PROBLEM 1. Two electrons occupy spin orbitals a = (l, m, σ) and b = (l′, m′, σ′). Find the Coulomb energy V(a,b) of their determinant.

Lecturer: Conventions first. All orbitals of a shell share one real, normalised radial function R. With s the smaller and t the larger of r₁ and r₂, the Slater integrals are

Fᵏ = (e²/4πε₀) ∫∫ (sᵏ/tᵏ⁺¹) R_a(r₁)² R_b(r₂)² r₁² r₂² dr₁ dr₂
Gᵏ = (e²/4πε₀) ∫∫ (sᵏ/tᵏ⁺¹) R_a(r₁)R_b(r₁) R_a(r₂)R_b(r₂) r₁² r₂² dr₁ dr₂

Both are energies. The angular part uses C_kq = √(4π/(2k+1)) Y_kq and

cᵏ(lm, l′m′) = ∫ Y*_lm C_k,m−m′ Y_l′m′ dΩ, which is real.

Solution. Expand the repulsion as

1/|r₁ − r₂| = Σ_k (sᵏ/tᵏ⁺¹) Σ_q C*_kq(1) C_kq(2).

The determinant gives a direct term minus an exchange term:

V(a,b) = J − δ(σ,σ′) K
J = Σ_k cᵏ(lm,lm) cᵏ(l′m′,l′m′) Fᵏ
K = Σ_k cᵏ(lm,l′m′)² Gᵏ

Student: I object already. A single determinant need not be an eigenstate, so why average such energies?

Lecturer: Because you average over all determinants of the configuration. They form an orthonormal basis, so the sum of their diagonal energies is the trace of the Hamiltonian in that space. The trace is also the sum of the eigenvalues. The determinant average is therefore the average over levels, each weighted by its degeneracy.

PROBLEM 2. Evaluate the two angular sums that the average needs: Σ_m cᵏ(lm,lm) and Σ_mm′ cᵏ(lm,l′m′)².

Solution. For the first, Σ_m |Y_lm|² = (2l+1)/4π is a constant. The integral of C_k0 over the sphere vanishes for k > 0, so

Σ_m cᵏ(lm,lm) = 0 for k > 0, and 2l+1 for k = 0.

For the second, write the square as a double integral over directions 1 and 2. For given m and m′, the component q = m − m′ alone contributes, so a sum over all q may be added freely. The addition theorem then turns the three sums into Legendre polynomials of x = cos θ₁₂:

Σ_mm′ cᵏ(lm,l′m′)² = [(2l+1)(2l′+1)/(4π)²] ∫∫ P_l(x) P_k(x) P_l′(x) dΩ₁ dΩ₂

Since dΩ₁ dΩ₂ integrates to 8π² dx, this is

Σ_mm′ cᵏ(lm,l′m′)² = (2l+1)(2l′+1) T_k(l,l′)
T_k(l,l′) = ½ ∫₋₁¹ P_l P_k P_l′ dx = (l k l′; 0 0 0)²,

where the last bracket is a 3j symbol. It vanishes unless l + k + l′ is even and |l − l′| ≤ k ≤ l + l′.

Student: The first sum claims that F² disappears. But a d orbital and an f orbital are not spheres. Their quadrupoles must repel or attract.

Lecturer: They can, in individual determinants. Take opposite spins, so that K is absent. For a d orbital with m = 2 and an f orbital with m′ = 3, F² enters J with coefficient +2/21. Change the d orbital to m = 0 and the coefficient becomes −2/21. F² shifts these determinants in opposite directions, and over the full set its contributions cancel.

PROBLEM 3. Find the average pair energy Q for electrons in two different shells.

Solution. There are (4l+2)(4l′+2) pairs of spin orbitals. In the direct part, k = 0 alone survives, with coefficient 1 in every pair, so it averages to F⁰. In the exchange part, two of the four spin combinations are parallel. Therefore

Q = F⁰ − [2(2l+1)(2l′+1) / (4(2l+1)(2l′+1))] Σ_k T_k Gᵏ

Q = F⁰ − ½ Σ_k (l k l′; 0 0 0)² Gᵏ

For p and d shells, T₁ = 2/15 and T₃ = 3/35:

Q(pd) = F⁰ − G¹/15 − 3G³/70

For d and f shells, T₁ = 3/35, T₃ = 4/105 and T₅ = 10/231:

Q(df) = F⁰ − 3G¹/70 − 2G³/105 − 5G⁵/231

Student: Then for two electrons in the same shell I put l = l′, replace Gᵏ by Fᵏ, and I am done.

Lecturer: Try it for d electrons. Your sum contains k = 0, with T₀ = 1/5, so your average starts with 9/10 of F⁰. Where did the missing tenth go?

Student: I counted an electron paired with itself?

Lecturer: Yes. That is the next problem.

PROBLEM 4. Find the average pair energy U within one shell.

Solution. Let N = 4l + 2. Within a shell Gᵏ = Fᵏ, so for a = b the direct and exchange terms are equal and V(a,a) = 0. The self-pairs may stay in the sum, but they must not be counted in the denominator. The sum over all ordered pairs is

Σ_ab V(a,b) = N² F⁰ − 2(2l+1)² Σ_k T_k(l,l) Fᵏ

and the number of allowed ordered pairs is N(N − 1). With T₀(l,l) = 1/(2l+1), the k = 0 exchange term removes N F⁰, which leaves N(N − 1) F⁰. Hence

U = F⁰ − [(2l+1)/(4l+1)] Σ_k>0 (l k l; 0 0 0)² Fᵏ

For d electrons T₂ = T₄ = 2/35, and (5/9)(2/35) = 2/63:

U(dd) = F⁰ − (2/63)(F² + F⁴)

Student: So here F² survives, although you told me that it drops out.

Lecturer: It drops out of the direct part in both cases. Within one shell the exchange integrals are themselves the Fᵏ, and that is how F² returns. Between different shells exchange brings in Gᵏ, so F² is absent from Q.

PROBLEM 5. Average the Coulomb energy over the configuration 3d⁹ 4f¹ of Ce. How does the 3d hole change the average cost of the 4f electron?

Solution. There are 10 places for the hole and 14 for the 4f electron, hence 140 determinants. A given d–f pair of spin orbitals is occupied for 9 of the 10 hole positions. A given d–d pair is occupied for 8 of the 10. The 10·9/2 different d–d pairs therefore contribute 36 U(dd), and

E_av(3d⁹ 4f¹) = 9ε_d + ε_f + 36 U(dd) + 9 Q(df),

where ε_d and ε_f are the average one-electron energies. There is no f–f pair.

Student: Nine times Q, and positive. I expected a hole to attract the 4f electron.

Lecturer: Compare with the filled shell. Adding a 4f electron to 3d¹⁰ costs ε_f + 10Q on average. Adding it to 3d⁹ costs ε_f + 9Q, since the d–d energy is the same before and after. With ε_f and the Slater integrals held fixed, the hole lowers the cost by Q. That is the attraction.

PROBLEM 6. Apply this to CeO₂. Let L denote one hole in the O 2p states. Does a 3d hole bring 3d⁹ 4f¹ L below 3d⁹ 4f⁰ on average?

Solution. Use a model without hybridisation. Its 3d–4f integrals are assumed parameters, in eV:

F⁰ = 11, F² = 8, F⁴ = 4
G¹ = 5, G³ = 3, G⁵ = 2

The exchange correction is

F⁰ − Q = 3G¹/70 + 2G³/105 + 5G⁵/231 = 0.315 eV,

which gives Q = 10.69 eV.

Let Δ be the average energy needed to move an electron from O 2p to 4f while the 3d shell is full. The compiled O 2p to Ce 4f gap of CeO₂ is 3 eV (listed by Fabien Tran 2019), and the model assumes that Δ equals this gap. It also assumes that the 3d hole leaves the energy for removing the O 2p electron unchanged. Problem 5 then gives

E_av(3d⁹ 4f¹ L) − E_av(3d⁹ 4f⁰) = Δ − Q = −7.69 eV

The sign is negative, so in this model the configuration with one 4f electron lies lower once the 3d hole is present. With the 3d shell full, the same transfer costs the positive energy Δ.

Student: You listed F² and F⁴ and never used them. Suppose I double both.

Lecturer: Then J changes in individual determinants, such as the two in Problem 2. Q stays where it is, and so does Δ − Q.

The line for Q is flat, while J rises with F² for m = 2 and falls for m = 0. The plot shows Q and the J of those two opposite-spin determinants, both with m′ = 3, as F² varies at fixed F⁰ = 11 eV and F⁴ = 4 eV, with the Gᵏ also kept at their assumed values.

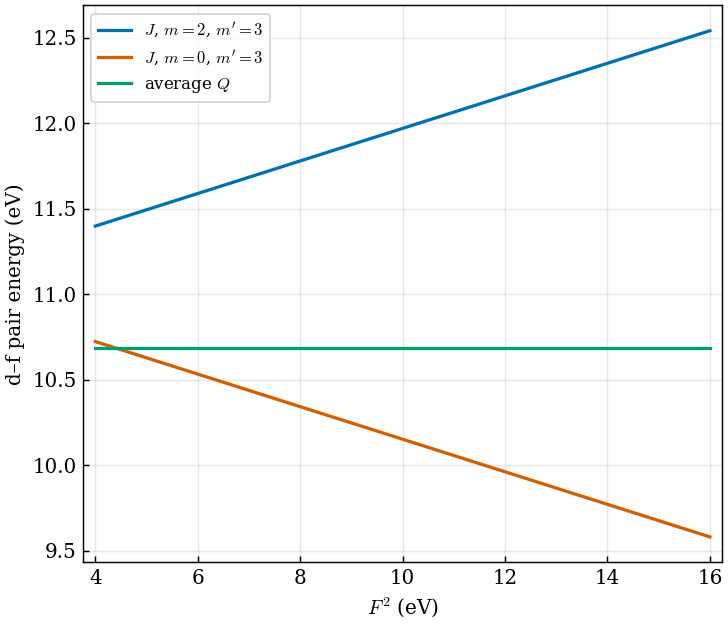

Student: And if I had simply set Q = F⁰?

Lecturer: You would have made the hole too attractive by the exchange correction, and Δ − Q too low by the same 0.315 eV. The sign of the answer would have survived, because F⁰ also exceeds Δ here.